# Bistability and S-shaped current in the two-level impact ionisation model

## Result

A compensated n-type film holds $N_D$ donors and $N_A$ acceptors per volume, with $N=N_D-N_A>0$. Each donor has a ground level and one excited level. Let $X_1$ and $X_1^*$ be the impact ionisation coefficients of the two levels, $T$ the coefficient of capture into the excited level, and $T^*$ the decay rate from the excited to the ground level.

1. The state without free electrons loses stability at the threshold field $E_{th}$, where
$$X_1N=TN_A .$$
2. The transition there is hysteretic if and only if, at $E_{th}$,
$$\frac{(X_1^*-X_1)X_1N}{T^*}>X_1+T .$$
With the threshold condition this is equivalent to
$$S\equiv\frac{(X_1^*-X_1)\,N N_A}{T^*N_D}>1 .$$
3. If $S>1$, there is a holding field $E_h<E_{th}$. For $E_h<E<E_{th}$ the empty state and a conducting state are both stable at fixed field, with an unstable state between them.

## Premises

The model film represents n-GaAs at 4.2 K. Thermal excitation and thermal ionisation are set to zero, all acceptors are charged, and the film is locally neutral. The free density is $n$, and the two donor levels hold $n_1$ and $n_2$ electrons per volume. Neutrality gives $n+n_1+n_2=N$ and the density $N_A+n$ of ionised donors.

The field dependence is an assumed law with one prefactor and two characteristic fields:
$$X_1=X_0e^{-E_1/E},\qquad X_1^*=X_0e^{-E_2/E},\qquad E_2<E_1,\qquad X_0N>TN_A .$$
Hence $X_1^*>X_1$, and both coefficients rise with field. The threshold is
$$E_{th}=\frac{E_1}{\ln[X_0N/(TN_A)]}.$$
$T$ and $T^*$ are taken as independent of field. The current density is $j=e\mu nE$ with constant mobility $\mu$ and elementary charge $e$.

## Proof

**Reduced equations.** Set $x=n/N$, $w=n_2/N$, $u=X_1/T$, $v=X_1^*/T$, $\kappa=N_A/N$, $\tau=T^*/(TN)$ and $\theta=TNt$, where $t$ is time. Then
$$\frac{dx}{d\theta}=x\,[u(1-x-w)+vw-\kappa-x],$$
$$\frac{dw}{d\theta}=x(\kappa+x)-vxw-\tau w .$$
At $x=w=0$ the Jacobian has the eigenvalues $u-\kappa$ and $-\tau$. The empty state is therefore stable for $u<\kappa$ and unstable for $u>\kappa$, which proves the first statement.

**Conducting states.** The sum of the two equations is
$$\frac{d(x+w)}{d\theta}=ux(1-x-w)-\tau w .$$
In a steady state this gives $w=ux(1-x)/(\tau+ux)$. Insertion into the first equation leaves, for $x>0$,
$$F(x)=(1-x)u(\tau+vx)-(\kappa+x)(\tau+ux)=0 .$$
In the original quantities the same balance reads
$$\frac{(N-n)X_1(T^*+X_1^*n)}{T^*+X_1n}=T(N_A+n).\tag{1}$$
Expansion gives $F=A+Bx-Cx^2$ with
$$A=\tau(u-\kappa),\quad B=u(v-\tau-\kappa)-\tau,\quad C=u(v+1).$$

**Criterion.** At fixed $n$ between 0 and $N$, the left side of (1) rises with field, because both $X_1/(T^*+X_1n)$ and $T^*+X_1^*n$ rise. Each density thus belongs to at most one field $E(n)$, and $E(0)=E_{th}$. At threshold $A=0$ and $u=\kappa$, so
$$B=u(v-u)-\tau(1+u).$$
The condition $B>0$ is the stated criterion. Differentiating $F=0$ along the branch gives
$$\left.\frac{dE}{dx}\right|_{x=0}=-\frac{B}{\tau\,du/dE},$$
so the branch starts towards lower fields when $B>0$. If $B\le0$, then $F=Bx-Cx^2<0$ at $E_{th}$ for every $x>0$. All conducting states then need $E>E_{th}$, and there is no hysteresis.

**Holding field.** Below threshold $A<0$, and the quadratic has at most two positive roots. Above threshold $A>0$, and it has one. The branch $E(n)$ is continuous and tends to infinity at the largest density that (1) admits. For $B>0$ at threshold it therefore falls to a single minimum $E_h$ and then rises. At the minimum the two roots merge:
$$B^2+4AC=0,\qquad B>0,\qquad x_h=\frac{B}{2C}.\tag{2}$$

**Stability.** At a conducting state the Jacobian has the trace $-x(1+u)-vx-\tau<0$. Its determinant does not change when the first equation is added to the second. The sum has the $w$-derivative $-(\tau+ux)$, and on the line where the sum vanishes $dx/d\theta=xF/(\tau+ux)$. The determinant is the product of this $w$-derivative and the total $x$-derivative along that line, which is $-xF'(x)$ at a root. The smaller root has $F'>0$ and is a saddle. The larger root has $F'<0$ and is stable.

**Lower bound.** Since $u<v$, one has $u(\tau+vx)/(\tau+ux)<v$. The balance then requires $v>(\kappa+x)/(1-x)>\kappa$, hence
$$E_h>\frac{E_2}{E_1}E_{th}.\tag{3}$$

**S shape.** Put $p=vx/(\tau+vx)$. In the logarithm of the balance, the term $\ln(\tau+vx)$ contributes $p$ to the derivative with respect to $\ln x$, and the other terms contribute negative amounts. The derivative with respect to $\ln E$ exceeds $(E_2/E)p$. On the falling part of the branch, therefore, $|d\ln E/d\ln x|<E/E_2$. If $E_{th}\le E_2$, the product $xE$ and with it $j$ rise along the whole branch. With current plotted against field, the curve runs along $j=0$ to $E_{th}$, back to $E_h$ at rising current, and forward again. This is the S shape.

**Filaments.** If lateral transport is left out, neighbouring regions at a common field evolve independently. For $E_h<E<E_{th}$ a conducting filament beside an empty region is then stationary and stable.

## Question

A model film has $N_D=$ 10¹⁵ cm$^{-3}$ and $N_A=$ 3 × 10¹⁴ cm$^{-3}$. The assumed parameters are:

- $T=$ 10⁻⁶ cm$^3$/s and $T^*=$ 10⁸ s$^{-1}$
- $X_0=$ 10⁻⁵ cm$^3$/s
- $E_1=$ 20 V/cm and $E_2=$ 10 V/cm
- $\mu=$ 10⁴ cm$^2$/(V s)

How do the threshold and the holding field respond to each of the following changes, made one at a time from this starting film?

- **a.** The decay rate $T^*$ is doubled.
- **b.** The decay rate $T^*$ is quadrupled.
- **c.** The donor density is doubled at fixed ratio $N_A/N_D$.
- **d.** The acceptor density is raised to 4 × 10¹⁴ cm$^{-3}$ at fixed $N_D$.
- **e.** The capture coefficient $T$ is doubled.

## Starting film

The threshold formula gives $E_{th}=$ 6.349 V/cm, and (2) gives $E_h=$ 5.788 V/cm. The criterion is met with $S=$ 3.45. When the empty state fails at threshold, the conducting state at that field has $x=B/C$. Its density is 2.66 × 10¹⁴ cm$^{-3}$ and its current density 2.70 A/cm$^2$. At the holding field the conducting state carries 0.880 A/cm$^2$.

## Prediction by reasoning

**a. Faster decay.** $T^*$ does not enter the threshold condition, so $E_{th}$ stays. For $n>0$ a larger $T^*$ lowers the left side of (1), because $X_1^*>X_1$: fewer electrons wait in the level that is easier to ionise. Every conducting state needs a higher field, and $E_h$ rises. Since $S$ is halved and remains above 1, the rise is smaller than the original window $E_{th}-E_h$.

**b. Still faster decay.** $S$ falls to a quarter, which is below 1. The hysteresis vanishes, and the conducting branch starts continuously at the unchanged threshold. The boundary lies at $T^*=$ 3.45 × 10⁸ s$^{-1}$, where $S=1$.

**c. More donors at fixed compensation.** The ratio $\kappa$ stays and $\tau$ is halved. For the fields this equals a halved $T^*$, so $E_{th}$ stays and $E_h$ falls. By (3) it remains above 3.175 V/cm.

**d. More acceptors.** $N$ falls and $N_A$ rises. In (1) the supply of bound electrons shrinks while capture grows, so $E(n)$ rises at every density that remains possible. Both $E_{th}$ and $E_h$ rise. The reciprocal threshold $1/E_{th}$ falls by $\ln(\kappa'/\kappa)/E_1$, where $\kappa'$ is the new ratio $N_A/N$.

**e. Stronger capture.** The right side of (1) doubles at every density, so again both fields rise. The reciprocal threshold falls by $\ln 2/E_1$.

In d and e both edges of the window move the same way. The sign of the change in its width therefore has to come from the calculation.

## Calculation

For each film the threshold follows from its closed formula and the holding field from (2), with the changed $\kappa$, $\tau$, $u$ and $v$.

| Film | $S$ | $E_{th}$ (V/cm) | $E_h$ (V/cm) | $E_{th}-E_h$ (V/cm) |
|---|---|---|---|---|
| Starting film | 3.45 | 6.349 | 5.788 | 0.56 |
| a. $T^*$ doubled | 1.72 | 6.349 | 6.185 | 0.16 |
| b. $T^*$ quadrupled | 0.862 | 6.349 | none | none |
| c. $N_D$, $N_A$ doubled | 6.89 | 6.349 | 5.366 | 0.98 |
| d. $N_A$ raised | 4.60 | 7.385 | 6.511 | 0.87 |
| e. $T$ doubled | 4.35 | 8.141 | 7.163 | 0.98 |

The signs agree with the predictions. Doubling $T^*$ moves the holding field by 0.40 V/cm, and doubling the densities moves it by -0.42 V/cm.

In d and e the threshold moves further than the holding field, so the window widens. In both films the new holding field lies above the threshold of the starting film. At that old threshold field the changed films have the empty state as their one steady state, and a conducting filament cannot be held there.

All thresholds in the table lie below $E_2$. The films with $S>1$ therefore have the S-shaped characteristic derived above.

The field of the conducting states first dips below the threshold and then rises in the starting film, dips less when $T^*$ is doubled, and rises from the threshold at once when $T^*$ is quadrupled. The curves show $E(n)$ from (1) against the free density, with $N_D=$ 10¹⁵ cm$^{-3}$, $N_A=$ 3 × 10¹⁴ cm$^{-3}$ and all other parameters of the starting film held fixed. The minimum of each dipping curve is the holding field $E_h$.

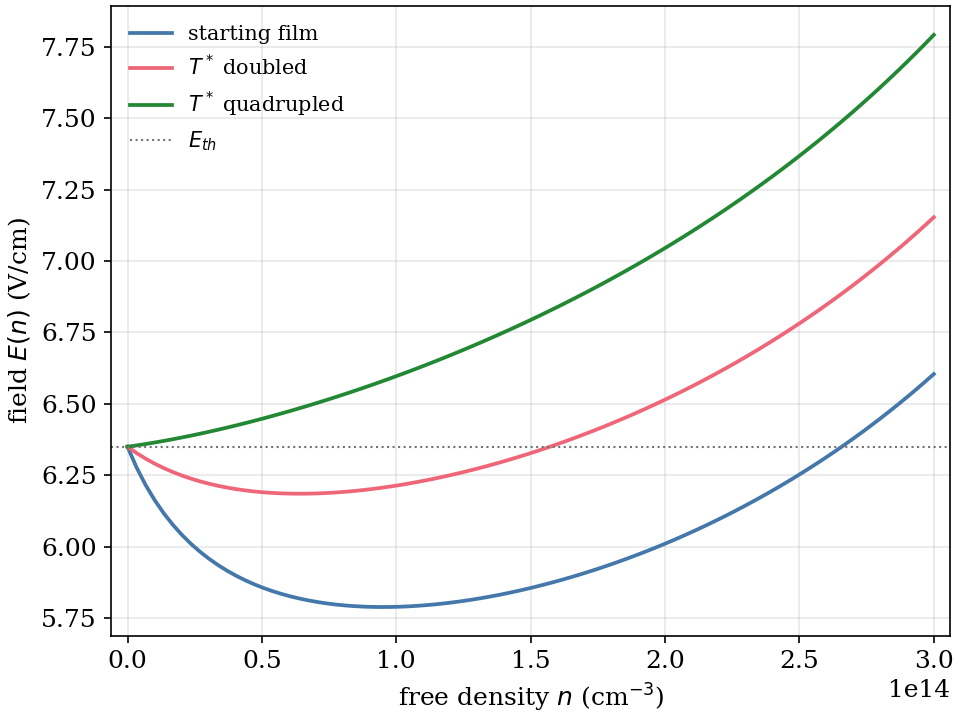

